\section*{Question}

\textbf{Where do the pure-precession values of $p$, $q$ and $\gamma$ come from?}

I am studying the fine structure of a $^2\Pi$ state that interacts with a single $^2\Sigma^+$ state, with the pair $\mathrm{A}\,^2\Pi$ and $\mathrm{B}\,^2\Sigma^+$ of CaF in mind. If the two states are different orientations of one orbital of definite $l$, the $\Lambda$-doubling constants are said to be
\begin{equation*}
p=\frac{2AB\,l(l+1)}{E_\Pi-E_\Sigma},\qquad q=\frac{2B^2\,l(l+1)}{E_\Pi-E_\Sigma},
\end{equation*}
and the spin--rotation constant $\gamma$ of the $\Sigma$ state is said to equal $p$. I keep losing signs and factors of 2, and I do not see why a constant of one state should equal a constant of the other. Can this be derived in two independent ways, and what does each way assume? What changes if the perturber is $^2\Sigma^-$?

\section*{Answer}

The first derivation below removes the $\Pi$--$\Sigma$ coupling by second-order perturbation theory in Hund's case (a). The second solves the spin-free problem in closed form and then adds the spin with the projection theorem. They share the Hamiltonian and the definitions of the three constants.

\subsection*{Model and conventions}

Angular momenta are in units of $\hbar$, energies are wavenumbers, and $x,y,z$ are molecule-fixed axes with $z$ along the bond. One electron, with orbital angular momentum $\mathbf L$ and spin $\mathbf S$, moves outside a core that contributes to neither. Its orbital has a definite $l\ge1$, so that
\begin{equation}
\mathbf L^2=\lambda\equiv l(l+1).
\end{equation}
The projection $\Lambda=L_z=0$ gives the $\Sigma$ state and $\Lambda=\pm1$ gives the $\Pi$ state. For $l\ge2$ the Hamiltonian is restricted to these three values of $\Lambda$. The bond length is fixed, and one rotational constant $B>0$ and one spin--orbit constant $A$ serve both within and between the two states.

Under reflection in a plane containing the bond, the core is multiplied by $(-1)^s$. A closed-shell core has $s=0$ and gives $\Sigma^+$. The choice $s=1$, with the same matrix elements of $\mathbf L$, defines the $\Sigma^-$ version of the model.

Let $\mathbf J$ be the total angular momentum and $\mathbf N=\mathbf J-\mathbf S$. The nuclei carry $\mathbf N-\mathbf L$, which is perpendicular to the bond, so $N_z=\Lambda$. With electronic energies $W_\Lambda=W_{-\Lambda}$,
\begin{equation}
H=W_\Lambda+B(\mathbf N-\mathbf L)^2+A\,\mathbf L\cdot\mathbf S .
\end{equation}
Write $\mathbf L\cdot\mathbf N=\Lambda^2+T$ with $T=N_xL_x+N_yL_y$, and collect the constants into $E_\Lambda=W_\Lambda+B(\lambda-2\Lambda^2)$. Then
\begin{equation}\label{eq:H}
H=E_\Lambda+B\mathbf N^2-2BT+A\,\mathbf L\cdot\mathbf S,\qquad \Delta\equiv E_\Pi-E_\Sigma\neq0 .
\end{equation}

\textbf{Basis and parity.} The case (a) functions are $|\Lambda,m,\Omega\rangle$, with $m=S_z$ and $\Omega=\Lambda+m$. The operators $L_\pm$ and $S_\pm$ have Condon--Shortley phases. The molecule-fixed components of $\mathbf J$ commute with those of $\mathbf L$ and $\mathbf S$ and obey reversed commutation rules, so $J_-$ raises $\Omega$:
\begin{equation}
\langle\Omega+1|J_-|\Omega\rangle=\sqrt{J(J+1)-\Omega(\Omega+1)} .
\end{equation}
This element equals $X$ for the step from $-\frac12$ to $\frac12$ and $Y$ for the step from $\frac12$ to $\frac32$, where
\begin{equation}
X=J+\tfrac12,\qquad Y=\sqrt{X^2-1}.
\end{equation}
Inversion reverses all three projections. In this phase convention the orbital, spin and rotational functions supply the factors $(-1)^{\Lambda+s}$, $(-1)^{1/2-m}$ and $(-1)^{J-\Omega}$, whose product is $(-1)^{J-1/2+s}$. The combinations
\begin{equation}
\frac{|\Lambda,m,\Omega\rangle+\eta\,|{-\Lambda},-m,-\Omega\rangle}{\sqrt2},\qquad\eta=\pm1,
\end{equation}
therefore have parity $\eta(-1)^{J-1/2+s}$. A level of parity $\epsilon(-1)^{J-1/2}$ is called $e$ for $\epsilon=+1$ and $f$ for $\epsilon=-1$, so
\begin{equation}\label{eq:eta}
\eta=(-1)^s\epsilon .
\end{equation}
For each $J$ and $\eta$ there are three functions, $\Pi_{3/2}$, $\Pi_{1/2}$ and $\Sigma$, built on $|1,\frac12,\frac32\rangle$, $|1,-\frac12,\frac12\rangle$ and $|0,\frac12,\frac12\rangle$. The first is absent at $J=\frac12$. From $\mathbf N^2=J(J+1)+\frac34-2\Omega m-(J_+S_-+J_-S_+)$ one finds, in the pair $(\Pi_{3/2},\Pi_{1/2})$ and in $\Sigma$,
\begin{equation}\label{eq:N2}
\mathbf N^2_\Pi=\begin{pmatrix}X^2-1&-Y\\-Y&X^2+1\end{pmatrix},\qquad \mathbf N^2_\Sigma=X^2-\eta X .
\end{equation}

\textbf{Definitions of the constants.} The constant $\gamma$ is the coefficient of $\mathbf N\cdot\mathbf S$ in the effective Hamiltonian of the $\Sigma$ state. The constants $p$ and $q$ are defined by the parity-dependent part of the effective Hamiltonian of the $\Pi$ state,
\begin{equation}\label{eq:def}
H_{\rm LD}=\frac{\epsilon}{2}\begin{pmatrix}0&qXY\\qXY&-(p+2q)X\end{pmatrix}.
\end{equation}
At $J=\frac12$ this gives $E_f-E_e=p+2q$.

The same definition can be written for levels of definite $N$. Put $\kappa=+X$ for $J=N+\frac12$ and $\kappa=-X$ for $J=N-\frac12$. The eigenvalues of $\mathbf N^2$ and $\mathbf N\cdot\mathbf S$ are then
\begin{equation}\label{eq:kappa}
n\equiv N(N+1)=\kappa^2-\kappa,\qquad \sigma\equiv\tfrac12\left[J(J+1)-n-\tfrac34\right]=\tfrac12(\kappa-1).
\end{equation}
The normalised eigenvector of $\mathbf N^2_\Pi$ with eigenvalue $n$ is $(Y,\kappa-1)/\sqrt{2n}$, and in it
\begin{equation}
\langle H_{\rm LD}\rangle=\frac{\epsilon X}{4n}\left[2qY^2(\kappa-1)-(p+2q)(\kappa-1)^2\right]=\frac{\epsilon X}{2\kappa}\,(qn-p\sigma).
\end{equation}
The sign $\epsilon X/\kappa$ is the parity of the level multiplied by $(-1)^N$. Let $\delta$ be the energy of the $\Pi$ level of parity $(-1)^N$ minus that of its partner with the same $N$ and $J$. When the spin--orbit coupling is weak enough for $N$ to label the levels, \eqref{eq:def} thus says
\begin{equation}\label{eq:defb}
\delta=qn-p\sigma .
\end{equation}

\subsection*{Derivation 1: second-order perturbation theory in case (a)}

\textbf{The coupling.} Insert $\mathbf N=\mathbf J-\mathbf S$ into $T=\frac12(N_+L_-+N_-L_+)$, and use $\mathbf L\cdot\mathbf S=\Lambda m+\frac12(L_+S_-+L_-S_+)$. The part of \eqref{eq:H} that changes $\Lambda$ is
\begin{equation}
V=-B(J_+L_-+J_-L_+)+\left(\tfrac12A+B\right)(L_+S_-+L_-S_+).
\end{equation}
Because $l$ is definite, $\langle\Lambda=\pm1|L_\pm|\Lambda=0\rangle=\sqrt\lambda$. Three matrix elements lead from $\Lambda=0$ to $\Lambda=1$:
\begin{equation}
\begin{aligned}
\langle1,\tfrac12,\tfrac32|V|0,\tfrac12,\tfrac12\rangle&=-B\sqrt\lambda\,Y,\\
\langle1,-\tfrac12,\tfrac12|V|0,\tfrac12,\tfrac12\rangle&=\left(\tfrac12A+B\right)\sqrt\lambda,\\
\langle1,-\tfrac12,\tfrac12|V|0,-\tfrac12,-\tfrac12\rangle&=-B\sqrt\lambda\,X .
\end{aligned}
\end{equation}
The elements with all projections reversed have the same values. The third element starts from the second component of the $\Sigma$ function and so acquires the factor $\eta$. In the order $(\Pi_{3/2},\Pi_{1/2},\Sigma)$ the Hamiltonian is
\begin{equation}\label{eq:matrix}
H=\begin{pmatrix}
E_\Pi+\frac12A+B(X^2-1)&-BY&v_1\\
-BY&E_\Pi-\frac12A+B(X^2+1)&v_2\\
v_1&v_2&E_\Sigma+B(X^2-\eta X)
\end{pmatrix},
\end{equation}
with
\begin{equation}\label{eq:v}
v_1=-B\sqrt\lambda\,Y,\qquad v_2=\sqrt\lambda\left(\tfrac12A+B-\eta BX\right).
\end{equation}

\textbf{The $\Pi$ state.} For an eigenvector $(c_1,c_2,c_3)$ of energy $E$, the third row gives $c_3=(v_1c_1+v_2c_2)/(E-H_{33})$. Substituting this into the first two rows adds $v_iv_j/(E-H_{33})$ to the $\Pi$ block. Take $|A|\sqrt\lambda$ and $BX\sqrt\lambda$ to be small compared with $|\Delta|$. The term $BX^2$ is common to all three diagonal elements, so for a $\Pi$ level $E-H_{33}$ differs from $\Delta$ by terms of order $A$ and $BX$. To second order the addition is therefore $H^{(2)}_{ij}=v_iv_j/\Delta$:
\begin{equation}
\begin{aligned}
H^{(2)}_{11}&=\frac{\lambda}{\Delta}B^2Y^2,\\
H^{(2)}_{12}&=-\frac{\lambda}{\Delta}B\left(\tfrac12A+B\right)Y+\eta\,\frac{\lambda}{\Delta}B^2XY,\\
H^{(2)}_{22}&=\frac{\lambda}{\Delta}\left[\left(\tfrac12A+B\right)^2+B^2X^2\right]-\eta\,\frac{\lambda}{\Delta}\left(AB+2B^2\right)X .
\end{aligned}
\end{equation}
The terms without $\eta$ are the same for $e$ and $f$ levels. The terms with $\eta$ have the $J$ dependence of \eqref{eq:def}. With \eqref{eq:eta}, comparison of the off-diagonal and the diagonal elements gives
\begin{equation}
\frac q2=(-1)^s\frac{B^2\lambda}{\Delta},\qquad \frac{p+2q}{2}=(-1)^s\frac{(AB+2B^2)\lambda}{\Delta}.
\end{equation}
Hence $q=(-1)^s\,2B^2\lambda/\Delta$, and subtraction leaves $p=(-1)^s\,2AB\lambda/\Delta$.

\textbf{The $\Sigma$ state.} Its second-order shift has the opposite denominator and equals $-(v_1^2+v_2^2)/\Delta$. Comparing \eqref{eq:N2} with \eqref{eq:kappa} shows that the $\Sigma$ function has $\kappa=\eta X$, for either value of $s$. Then $Y^2=\kappa^2-1$ and $v_2=\sqrt\lambda\,[\frac12A-B(\kappa-1)]$, so
\begin{equation}
\frac{v_1^2+v_2^2}{\lambda}=\frac{A^2}{4}-AB(\kappa-1)+B^2\left[\kappa^2-1+(\kappa-1)^2\right]=\frac{A^2}{4}-2AB\sigma+2B^2n .
\end{equation}
The shift is
\begin{equation}\label{eq:sigma}
E^{(2)}_\Sigma=-\frac{A^2\lambda}{4\Delta}-\frac{2B^2\lambda}{\Delta}\,n+\frac{2AB\lambda}{\Delta}\,\sigma .
\end{equation}
The first term moves the origin of the state and the second changes its rotational constant. The third has the form $\gamma\,\mathbf N\cdot\mathbf S$, with $\gamma=2AB\lambda/\Delta$.

\subsection*{Derivation 2: spin-free levels and the projection theorem}

This route finds how much orbital angular momentum the rotation induces along $\mathbf N$, and then lets the spin interact with it.

\textbf{The spin-free levels.} Set $A=0$, so that $N$ is conserved, and take $N\ge1$. Give the coefficient of $T$ its own name $g$, to be set equal to $B$ after differentiation:
\begin{equation}
H_0=E_\Lambda+B\mathbf N^2-2gT .
\end{equation}
For given $N$ and space-fixed projection there are three states. One is the $\Sigma$ state $|\Sigma\rangle$, whose parity $(-1)^{N+s}$ is that of a spherical harmonic of order $N$ times the electronic factor. The other two are $\Pi$ states of opposite parities, since inversion interchanges $\Lambda=1$ and $\Lambda=-1$.

The operator $T$ is a scalar, conserves parity and changes $\Lambda$ by one unit. So $T|\Sigma\rangle$ is proportional to the $\Pi$ state of parity $(-1)^{N+s}$, called the coupled state below, and the other $\Pi$ state is not affected by $T$. The squared coupling element is the squared norm of $T|\Sigma\rangle$.

In a state with $\Lambda=0$, axial symmetry gives $\langle L_x^2\rangle=\langle L_y^2\rangle=\lambda/2$ and $\langle L_xL_y+L_yL_x\rangle=0$, while $\langle[L_x,L_y]\rangle=i\langle L_z\rangle=0$. The molecule-fixed components of $\mathbf N$ commute with those of $\mathbf L$, and $N_z=0$, so
\begin{equation}
\langle\Sigma|T^2|\Sigma\rangle=\frac\lambda2\,\langle N_x^2+N_y^2\rangle=\frac{\lambda n}{2}.
\end{equation}
The two mixed states therefore form a two-level problem with gap $\Delta$ and squared coupling $4g^2\cdot\lambda n/2=2g^2\lambda n$. If the coupled $\Pi$ level moves by $u$, the $\Sigma$ level moves by $-u$, and the secular equation is $u(\Delta+u)=2g^2\lambda n$. For either sign of $\Delta$, the root that vanishes with $g$ is
\begin{equation}\label{eq:u}
u=\frac\Delta2\,(r-1),\qquad r=\sqrt{1+\frac{8g^2\lambda n}{\Delta^2}} .
\end{equation}
The three energies are $E_\Sigma+Bn-u$, $E_\Pi+Bn+u$ and $E_\Pi+Bn$.

\textbf{The induced orbital angular momentum.} On the retained states $\Lambda^2$ is the projector onto $\Pi$, so $\partial H_0/\partial E_\Pi=\Lambda^2$. Also $\partial H_0/\partial g=-2T$. The Hellmann--Feynman theorem applied to the $\Sigma$ level gives, at $g=B$,
\begin{equation}
\langle\Lambda^2\rangle=-\frac{\partial u}{\partial\Delta}=\frac{r-1}{2r},\qquad \langle T\rangle=\frac12\frac{\partial u}{\partial g}=\frac{2B\lambda n}{\Delta r}.
\end{equation}
Their sum is the expectation value of $\mathbf L\cdot\mathbf N$ in that level,
\begin{equation}\label{eq:mu}
\mu=\frac{2B\lambda n}{\Delta r}+\frac{r-1}{2r}.
\end{equation}
The same derivatives of the other two energies give $\langle\mathbf L\cdot\mathbf N\rangle=1-\mu$ in the coupled $\Pi$ level and $\langle\mathbf L\cdot\mathbf N\rangle=1$ in the uncoupled one.

\textbf{Adding the spin.} Now treat $A\,\mathbf L\cdot\mathbf S$ to first order. The space-fixed components of $\mathbf L$ form a vector operator with respect to $\mathbf N$, and those of $\mathbf S$ act on the spin function alone. By the projection theorem, within one multiplet of given $N$ the vector $\mathbf L$ may be replaced by $\langle\mathbf L\cdot\mathbf N\rangle\,\mathbf N/n$. Thus
\begin{equation}
A\,\mathbf L\cdot\mathbf S\;\longrightarrow\;\frac{A\,\langle\mathbf L\cdot\mathbf N\rangle}{n}\,\mathbf N\cdot\mathbf S ,
\end{equation}
and the levels become
\begin{equation}\label{eq:levels}
\begin{aligned}
\Sigma:&\quad E_\Sigma+Bn-u+A\mu\,\sigma/n,\\
\text{coupled }\Pi:&\quad E_\Pi+Bn+u+A(1-\mu)\,\sigma/n,\\
\text{uncoupled }\Pi:&\quad E_\Pi+Bn+A\,\sigma/n .
\end{aligned}
\end{equation}
The coupled level has parity $(-1)^N$ for $s=0$ and the opposite parity for $s=1$, so
\begin{equation}
\delta=(-1)^s\left(u-\frac{A\mu}{n}\,\sigma\right).
\end{equation}
Comparison with \eqref{eq:defb} for the two values of $\sigma$, together with the first line of \eqref{eq:levels}, gives the $N$-dependent coefficients
\begin{equation}\label{eq:Ndep}
q_N=(-1)^s\frac un,\qquad p_N=(-1)^s\frac{A\mu}{n},\qquad \gamma_N=\frac{A\mu}{n}.
\end{equation}
For $8B^2\lambda n\ll\Delta^2$ one has $r=1+4B^2\lambda n/\Delta^2+\dots$, and \eqref{eq:u} and \eqref{eq:mu} become
\begin{equation}
\frac un=\frac{2B^2\lambda}{\Delta}+O\!\left(\frac{B^4}{\Delta^3}\right),\qquad \frac{A\mu}{n}=\frac{2AB\lambda}{\Delta}+\frac{2AB^2\lambda}{\Delta^2}+O\!\left(\frac{AB^3}{\Delta^3}\right)
\end{equation}
at fixed $N$ and $l$. The terms in $1/\Delta$ are the constants of the first derivation.

This route also shows why $\gamma$ and $p$ are tied together. Mixing two states leaves the trace of $\mathbf L\cdot\mathbf N$ over them unchanged, so the amount $\mu$ gained by the $\Sigma$ level is lost by one member of the $\Pi$ doublet. The spin turns that gain into the spin--rotation splitting and that loss into the $p$ term. The ratio $p/q$ follows because $u$ is quadratic in $g$ at leading order, which makes $\mu=\frac12\,\partial u/\partial g=u/B$ at that order.

\subsection*{Result and a numerical check}

Both routes give, to first order in $1/\Delta$,
\begin{equation}\label{eq:result}
p=(-1)^s\frac{2AB\,l(l+1)}{E_\Pi-E_\Sigma},\qquad q=(-1)^s\frac{2B^2\,l(l+1)}{E_\Pi-E_\Sigma},\qquad \gamma=\frac{2AB\,l(l+1)}{E_\Pi-E_\Sigma}.
\end{equation}
Hence $p/q=A/B$ for either symmetry. For a $\Sigma^+$ perturber $\gamma=p$. For a $\Sigma^-$ perturber $p$ and $q$ change sign, because the other member of each doublet is the coupled one, while $\gamma$ keeps its sign, so that $\gamma=-p$.

For a model radical of the kind you describe, take $s=0$ and the assumed values $l=1$, $A=70\ \mathrm{cm}^{-1}$, $B=0.35\ \mathrm{cm}^{-1}$ and $\Delta=-2000\ \mathrm{cm}^{-1}$, which puts $\Sigma$ above $\Pi$. The numbers that follow belong to this model and are not constants of CaF. Equation \eqref{eq:result} gives
\begin{equation}
p=\gamma=-0.0490\ \mathrm{cm}^{-1},\qquad q=-0.000245\ \mathrm{cm}^{-1},\qquad p/q=200.
\end{equation}
All three constants are negative. The $e$ level of the $\Pi$ doublet at $J=\frac12$ therefore lies above the $f$ level, and in the $\Sigma$ state $J=N-\frac12$ lies above $J=N+\frac12$.

The table compares two splittings found by diagonalising \eqref{eq:matrix} with their second-order values, for the assumed gap and for two multiples of it. The first is $E_f-E_e$ in the $\Pi$ state at $J=\frac12$. The second is $E(J=\frac32)-E(J=\frac12)$ in the $\Sigma$ state at $N=1$, for which \eqref{eq:sigma} gives $\frac32\gamma$. All entries are in $\mathrm{cm}^{-1}$.

\begin{center}
\begin{tabular}{ccccc}
gap & $\Pi$, diagonalised & $p+2q$ & $\Sigma$, diagonalised & $\frac32\gamma$\\
\hline
$\Delta$ & -0.04817 & -0.04949 & -0.07152 & -0.07350\\
$2\Delta$ & -0.02442 & -0.02474 & -0.03626 & -0.03675\\
$4\Delta$ & -0.01229 & -0.01237 & -0.01825 & -0.01837
\end{tabular}
\end{center}

In the first row the diagonalised splittings are smaller in magnitude than the second-order ones by 2.7\% for $\Pi$ and 2.7\% for $\Sigma$. Each doubling of the gap about halves these relative differences, as expected from the terms in $1/\Delta^2$ that \eqref{eq:result} omits.

The diagonalised splittings merge with the straight second-order lines at large gaps and fall increasingly below them as $|\Delta|$ comes down towards $A$, where the condition $|A|\sqrt\lambda\ll|\Delta|$ fails. The figure shows the magnitudes of the two tabulated splittings against $|\Delta|$ on logarithmic axes, with $\Sigma^+$ above $\Pi$ and with $l=1$, $A=70\ \mathrm{cm}^{-1}$ and $B=0.35\ \mathrm{cm}^{-1}$ held fixed.

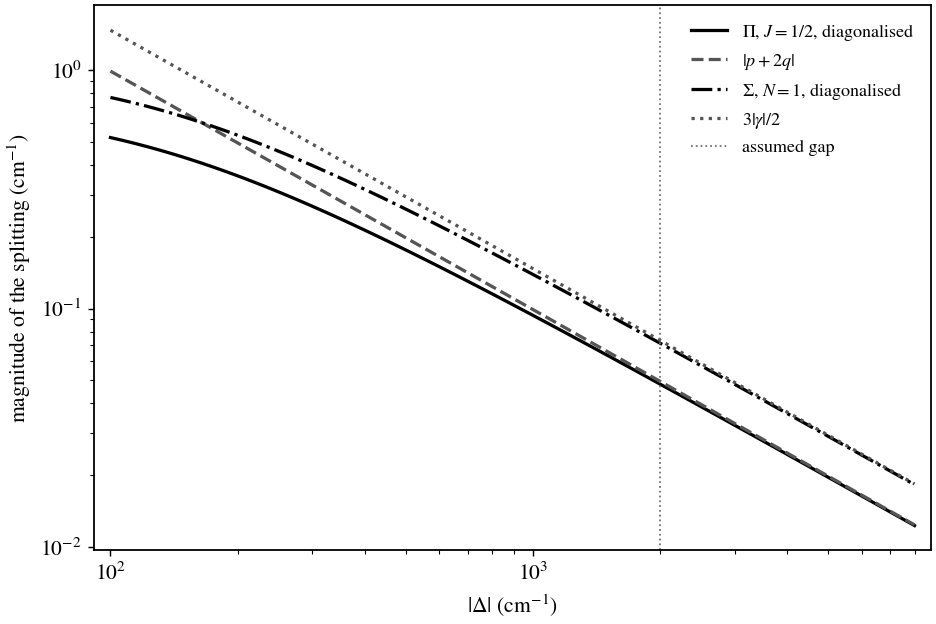

\subsection*{What each route assumes}

\textbf{Premises common to both.} Both use one $\Pi$ state, one $\Sigma$ state, an orbital of definite $l$, and common values of $A$ and $B$. The Hamiltonian \eqref{eq:H} has no direct spin--rotation term, so $\gamma$ is the part generated by the mixing.

The roles of these premises can be separated. In \eqref{eq:v}, replace $A\sqrt\lambda$ and $B\sqrt\lambda$ by two independent real couplings $\alpha$ and $\beta$. The algebra of the first derivation then gives
\begin{equation}
p=(-1)^s\frac{2\alpha\beta}{\Delta},\qquad q=(-1)^s\frac{2\beta^2}{\Delta},\qquad \gamma=\frac{2\alpha\beta}{\Delta}.
\end{equation}
So $\gamma=(-1)^sp$ follows from each state being the sole perturber of the other, whatever the couplings. The ratio $p/q=A/B$ needs in addition $\alpha/\beta=A/B$. The factor $l(l+1)$ comes from the definite $l$, which fixes $\beta^2=B^2l(l+1)$.

For $l\ge2$, leaving out the states with $|\Lambda|\ge2$ does not alter \eqref{eq:result}. The coupling $V$ changes $\Lambda$ by one unit, so a two-step path from $\Lambda=1$ to $\Lambda=-1$ passes through $\Lambda=0$, and a two-step path from $\Lambda=0$ back to itself passes through $\Lambda=\pm1$.

\textbf{Premises of the first route.} It treats the spin--orbit and rotational couplings together as small, requiring $|A|\sqrt\lambda\ll|\Delta|$ and $BX\sqrt\lambda\ll|\Delta|$. It puts no condition on $A/B$, because the $\Pi$ block is kept as a matrix, and so it covers case (a), case (b) and the range between them. It needs one consistent phase convention for the ladder operators and for inversion. In return it shows that the parity-dependent terms have the form \eqref{eq:def}, and it supplies the parity-independent shifts as well.

\textbf{Premises of the second route.} It rests on rotational invariance, on parity, and on the spin--orbit operator being the scalar product of $\mathbf S$ with a vector that acts on the spin-free states. Its coupling enters through a norm, so no phase of a $\Pi$--$\Sigma$ matrix element is needed. It is first order in $A$, which requires $|A|$ to be small compared with the distance from each spin-free level to the others that share its $J$ and parity. Under that condition it makes no expansion in $B/\Delta$ before the last step, so by \eqref{eq:Ndep} the relation $\gamma_N=(-1)^sp_N$ holds to all orders in $B/\Delta$.

The second route takes the form of the doubling operator as a definition and determines the part of $p$ that is linear in $A$. It does not yield the $A^2$ term of \eqref{eq:sigma}. That the same $p$ applies when $|A|\gg B$, as in the numerical model, follows from the first route, whose parity-dependent second-order terms contain no higher power of $A$.